# Sharvin–Maxwell resistance of a filament constriction

The neck of a metallic filament is modelled as a circular hole of radius $a$ that joins two metal half-spaces of resistivity $\rho$ and mean free path $l$. Its resistance follows from one kinetic equation in the ballistic limit $l\gg a$ and in the diffusive limit $l\ll a$. A matching premise then joins the two limits.

## 1. Premises and conventions

Position is $\mathbf x$, with cylindrical coordinates $(r,\varphi,z)$. The electron charge is $-e$, with $e>0$. Units are SI.

- **P1, geometry.** The same metal fills $z<0$ and $z>0$. An insulating sheet of zero thickness lies in the plane $z=0$ and reflects electrons specularly. The sheet has a hole $r<a$.
- **P2, electrons.** The metal is a degenerate free-electron gas with two spin states, mass $m$, Fermi wave number $k_F$, Fermi velocity $v_F=\hbar k_F/m$ and density $n_e=k_F^3/3\pi^2$.
- **P3, semiclassical motion.** $k_Fa\gg1$ and $k_Fl\gg1$, and the electrons obey the Boltzmann equation.
- **P4, scattering and bias.** Scattering is elastic and isotropic, with the same relaxation time $\tau$ everywhere, and $l=v_F\tau$. The state is steady, the temperature is uniform, and the response is taken to first order in the voltage.

Far from the hole the metal is in equilibrium, at voltage $V$ for $z<0$ and at voltage $0$ for $z>0$. The conventional current $I$ is counted along $+z$, and $R=V/I$.

## 2. Kinetic equation and resistivity

Let $\mathbf n$ be the unit vector along the electron velocity, and let $\langle\cdots\rangle$ be the average over all directions of $\mathbf n$. With the electrostatic potential $\Phi$, the total energy is $E=\hbar^2k^2/2m-e\Phi$. Write the distribution as

$$f=f_0\big(E+e\,u(\mathbf x,\mathbf n)\big)\simeq f_0(E)-e\,u\,\delta(E-E_F).$$

Here $f_0$ is the equilibrium Fermi function, and $-f_0'=\delta(E-E_F)$ by P2. Electrons moving along $\mathbf n$ thus have the electrochemical potential $E_F-eu$, so $u$ is their voltage. The local voltage is $U=\langle u\rangle$.

Both the motion and the elastic collisions conserve $E$, so $f_0(E)$ drops out of the Boltzmann equation. The deflection by the electric field, acting on the term in $u$, is of second order in $V$. What remains is free streaming and relaxation towards the directional average, $v_F\,\mathbf n\cdot\nabla u=-(u-U)/\tau$, or

$$l\,\mathbf n\cdot\nabla u=U-u. \tag{1}$$

The density of states at the Fermi level, for both spins, is $N_F=dn_e/dE_F=k_F^2/(\pi^2\hbar v_F)$. The isotropic term $f_0(E)$ carries no current. The second term gives

$$\mathbf j=(-e)\,N_Fv_F\,\langle\mathbf n\,(-eu)\rangle=g\,\langle\mathbf n\,u\rangle,\qquad g=\frac{e^2k_F^2}{\pi^2\hbar}. \tag{2}$$

The directional average of the right side of (1) is zero. Hence $\nabla\cdot\mathbf j=0$.

Now let $U$ vary slowly over a length $l$. Write (1) as $u=U-l\,\mathbf n\cdot\nabla u$ and iterate once:

$$u\simeq U-l\,\mathbf n\cdot\nabla U.$$

Insert this in (2), with $\langle\mathbf n\rangle=0$ and $\langle n_in_j\rangle=\delta_{ij}/3$. The result is Ohm's law,

$$\mathbf j=-\frac1\rho\nabla U,\qquad \frac1\rho=\frac{gl}{3}. \tag{3}$$

The product of resistivity and mean free path is therefore fixed by the Fermi surface:

$$\rho l=\frac3g=\frac{3\pi^2\hbar}{e^2k_F^2}. \tag{4}$$

## 3. Ballistic limit: the Sharvin resistance

For $l/a\to\infty$, equation (1) reduces near the hole to $\mathbf n\cdot\nabla u=0$. Each electron keeps the voltage of the region from which it came. An electron in the hole has arrived on a straight line from deep inside one half-space, so there

$$u=\begin{cases}V,& n_z>0,\\ 0,& n_z<0.\end{cases}$$

With $n_z=\cos\theta$, equation (2) gives the same current density at every point of the hole:

$$j_z=gV\,\frac12\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\frac{gV}{4}.$$

Multiply by the area $\pi a^2$ and eliminate $g$ with (4):

$$R_S=\frac{4}{\pi a^2g}=\frac{4\rho l}{3\pi a^2}. \tag{5}$$

Since $\rho l$ does not depend on $\tau$, neither does $R_S$. Inserting $g$ from (2), with $h=2\pi\hbar$, gives the equivalent form

$$\frac1{R_S}=\frac{2e^2}{h}\,M,\qquad M=\frac{(k_Fa)^2}{4}. \tag{6}$$

The number $M$ equals the area $\pi a^2$ of the hole, times the area $\pi k_F^2$ of the allowed transverse wave vectors, divided by $(2\pi)^2$. It is the semiclassical count of transverse states per spin.

## 4. Diffusive limit: the Maxwell resistance

For $l/a\to0$, Ohm's law (3) and $\nabla\cdot\mathbf j=0$ give $\nabla^2U=0$. Reflection at the sheet requires $j_z=0$, so $\partial U/\partial z=0$ on $z=0$, $r>a$. Far from the hole $U$ tends to $V$ for $z<0$ and to $0$ for $z>0$.

**Coordinates.** Introduce oblate spheroidal coordinates,

$$r=a\sqrt{(1+\xi^2)(1-\eta^2)},\qquad z=a\,\xi\eta,$$

with $-\infty<\xi<\infty$ and $0\le\eta\le1$. The surface $\xi=0$ is the hole, and the surface $\eta=0$ is the sheet. The far regions of the two half-spaces are $\xi\to\pm\infty$. The coordinates are orthogonal, with scale factors

$$h_\xi=a\sqrt{\frac{\xi^2+\eta^2}{1+\xi^2}},\qquad h_\eta=a\sqrt{\frac{\xi^2+\eta^2}{1-\eta^2}},\qquad h_\varphi=r.$$

These give $h_\eta h_\varphi/h_\xi=a(1+\xi^2)$.

**Potential.** Try $U=U(\xi)$. Its gradient has no component normal to the surfaces of constant $\eta$, so the condition on the sheet is met. Laplace's equation becomes

$$\frac{d}{d\xi}\left[(1+\xi^2)\frac{dU}{d\xi}\right]=0.$$

Integrate twice and impose $U(-\infty)=V$ and $U(+\infty)=0$:

$$U=V\left(\frac12-\frac1\pi\arctan\xi\right). \tag{7}$$

By the uniqueness theorem for Laplace's equation, applied to fields of finite dissipated power, (7) is the solution.

**Current.** Through any surface of constant $\xi$,

$$I=-\frac1\rho\int_0^{2\pi}\!d\varphi\int_0^1\!d\eta\;\frac{h_\eta h_\varphi}{h_\xi}\,\frac{dU}{d\xi}=\frac{2\pi a}{\rho}\,\frac V\pi=\frac{2aV}{\rho}.$$

Hence

$$R_M=\frac{\rho}{2a}. \tag{8}$$

By (7) the hole is an equipotential at $V/2$. Each half-space therefore has the resistance $\rho/4a$ between an equipotential disc and infinity.

**The rim.** In the hole $h_\xi=a\eta=\sqrt{a^2-r^2}$, so

$$j_z=\frac{V}{\pi\rho\sqrt{a^2-r^2}}.$$

This diverges at the rim, and the slow variation assumed in (3) has to be checked there. The distance from the rim is $d\simeq a(\xi^2+\eta^2)/2$ for small $\xi$ and $\eta$. Then $h_\xi\simeq\sqrt{2ad}$ and $|\nabla U|^2\simeq V^2/(2\pi^2ad)$. The power dissipated in the tube $d<l$ is

$$\frac{2\pi a}{\rho}\int_0^l\frac{V^2}{2\pi^2a\,d'}\;2\pi d'\,dd'=\frac{2lV^2}{\rho}.$$

The total power is $2aV^2/\rho$. The tube holds the fraction $l/a$ of it, which vanishes in the limit considered.

## 5. Joining the limits

For finite $l/a$, replace the kinetic problem by a model with one further premise.

- **P5, matching.** The two faces of the hole are equipotentials, at $U_-$ for $z=0^-$ and at $U_+$ for $z=0^+$. Each face sends electrons into the hole with an isotropic distribution at its own voltage, and they cross without collisions. Ohm's law holds in each half-space up to the face.

Under P5, Section 3 applies to the hole with $V$ replaced by $U_--U_+$, and Section 4 applies to each half-space. Charge conservation makes the current the same in all three parts:

$$V-U_-=\frac{\rho}{4a}\,I,\qquad U_--U_+=R_S\,I,\qquad U_+-0=\frac{\rho}{4a}\,I.$$

Adding the three equations removes $U_-$ and $U_+$. This gives the **Sharvin–Maxwell resistance**

$$\boxed{R=R_S+R_M=\frac{4\rho l}{3\pi a^2}+\frac{\rho}{2a}} \tag{9}$$

**Crossover.** The ratio of the two terms is

$$\frac{R_S}{R_M}=\frac{a_*}{a},\qquad a_*=\frac{8l}{3\pi}. \tag{10}$$

The terms are equal at $a=a_*$. The ballistic term is the larger for $a<a_*$, and the diffusive term for $a>a_*$. Equation (9) tends to (5) for $a\ll l$ and to (8) for $a\gg l$, so it reproduces both limits of the kinetic equation.

**Dependence on the radius.** Since $R_S\propto a^{-2}$ and $R_M\propto a^{-1}$,

$$-\frac{d\ln R}{d\ln a}=\frac{2R_S+R_M}{R}=1+\frac{R_S}{R}. \tag{11}$$

This exponent rises from 1 to 2 as the neck narrows.

**Radius from resistance.** Multiplying (9) by $a^2$ gives $Ra^2-\rho a/2-4\rho l/3\pi=0$. The product of the two roots is negative, so one root is positive:

$$a=\frac{\rho}{4R}\left[1+\sqrt{1+\frac{64\,Rl}{3\pi\rho}}\right]. \tag{12}$$

## 6. Accuracy of the sum near the ballistic limit

The first correction to (5) can be found from P1–P4 without P5, and then compared with (9).

**Path integral.** Integrate (1) along the straight line on which an electron reaches a point $\mathbf x$ of the hole:

$$u(\mathbf x,\mathbf n)=\int_0^\infty U(\mathbf x-s\mathbf n)\,e^{-s/l}\,\frac{ds}{l}. \tag{13}$$

To first order in $a/l$, insert the ballistic $U$ on the right. At a point in $z>0$, the electrons that come from the hole have $u=V$, and all others have $u=0$. So $U=Vw$, where $w=\Omega/4\pi$ and $\Omega$ is the solid angle that the hole subtends at the point. In $z<0$ the same argument gives $U=V(1-w)$.

At large distance $w$ falls as $a^2/s^2$. The integral of $w$ along the path therefore converges on the scale $a$, and in it $e^{-s/l}$ may be set to 1 at this order. Electrons arriving from $z>0$ have $u=(V/l)\int w\,ds$. Those arriving from $z<0$ have $u=V-(V/l)\int w\,ds$. By (2), the two changes lower the current by equal amounts.

**Sum over paths.** The current involves an integral over the area element $dA$ of the hole, the element of direction $do$ and the path length $s$. The volume element is $d^3x=s^2\,ds\,do$, and $|n_z|\,dA/s^2$ is the solid angle that $dA$ subtends at that volume element. Hence

$$\int dA\int\frac{do}{4\pi}\,|n_z|\int w\,ds=\int_{z>0}w^2\,d^3x\equiv W,$$

with $do$ running over one hemisphere, and

$$I=\frac{V}{R_S}-\frac{2gV}{l}\,W. \tag{14}$$

**Evaluation of $W$.** The solid angle is harmonic in $z>0$ and vanishes at infinity. On $z=0^+$, $w=1/2$ in the hole and $w=0$ outside it. The Hankel transform of these boundary values gives, with the Bessel functions $J_0$ and $J_1$,

$$w=\frac a2\int_0^\infty J_1(qa)\,J_0(qr)\,e^{-qz}\,dq.$$

Parseval's theorem for the Hankel transform yields

$$\int_0^\infty w^2\,2\pi r\,dr=\frac{\pi a^2}{2}\int_0^\infty\frac{J_1^2(qa)}{q}\,e^{-2qz}\,dq.$$

Integration over $z$ supplies a factor $1/2q$. With $t=qa$ and the Weber–Schafheitlin integral $\int_0^\infty J_1^2(t)\,t^{-2}\,dt=4/3\pi$,

$$W=\frac{\pi a^3}{4}\cdot\frac{4}{3\pi}=\frac{a^3}{3}.$$

**Comparison.** Put this in (14), use $1/R_S=\pi a^2g/4$, and invert to first order:

$$R\simeq R_S\left(1+\frac{8a}{3\pi l}\right)=R_S+\frac{64}{9\pi^2}\,R_M\qquad(a\ll l). \tag{15}$$

The kinetic equation gives $R_M$ the coefficient 0.721 in this limit, whereas (9) gives it the coefficient 1. Equation (9) can be written $R_S(1+3\pi a/8l)$. To first order it exceeds (15) by the fraction $(3\pi/8-8/3\pi)\,a/l$, that is, 0.329 times $a/l$.

Equation (9) is thus an interpolation. Its two limits rest on P1–P4, and its values between them rest on P5 as well.

## 7. Illustration: a Ni filament in NiO

Take a Ni filament whose neck has the radius $a$ = 3 nm. Following P1, the NiO is represented by the insulating sheet and the metal on both sides of the neck by the half-spaces. The metal is a model free-electron gas with an assumed Fermi wave number $k_F$ = 12 nm⁻¹ and an assumed mean free path $l$ = 2 nm. The results below belong to this model and are not measured properties of Ni or NiO.

The products $k_Fa$ = 36 and $k_Fl$ = 24 both exceed 20, in line with P3.

| Quantity | Equation | Value |
|---|---|---|
| Product $\rho l$ | (4) | 8.45 × 10⁻¹⁶ Ω m² |
| Resistivity $\rho$ | (4) | 4.22 × 10⁻⁷ Ω m |
| Transverse states per spin $M$ | (6) | 324 |
| Sharvin term $R_S$ | (5) | 39.8 Ω |
| Maxwell term $R_M$ | (8) | 70.4 Ω |
| Resistance $R$ | (9) | 110.2 Ω |
| Crossover radius $a_*$ | (10) | 1.70 nm |

The radius exceeds $a_*$, so the diffusive term is the larger. The ballistic term supplies 36.1 % of $R$, and the exponent (11) is 1.36.

The crossover (10) appears when the sum (9) and its two terms are plotted against the radius on logarithmic axes, with $k_F$ = 12 nm⁻¹ and $l$ = 2 nm held fixed. The Sharvin line of slope −2 and the Maxwell line of slope −1 cross at $a_*$ = 1.70 nm, and $R$ bends from the first towards the second as the neck widens. The neck of radius 3 nm lies in the bend, where neither term alone is close to $R$.

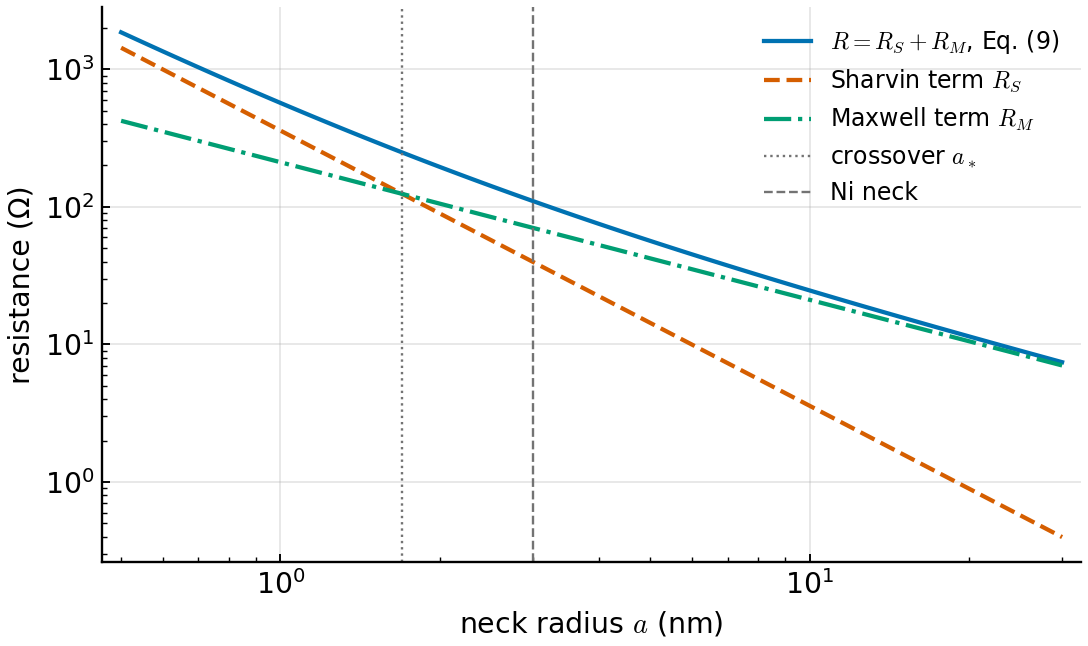

Reading the total resistance as a pure Maxwell resistance would give a radius of 1.92 nm. Reading it as a pure Sharvin resistance would give 1.80 nm. Both are too small, because each assigns the whole resistance to one of two positive terms. Equation (12), which keeps both terms, returns 3 nm.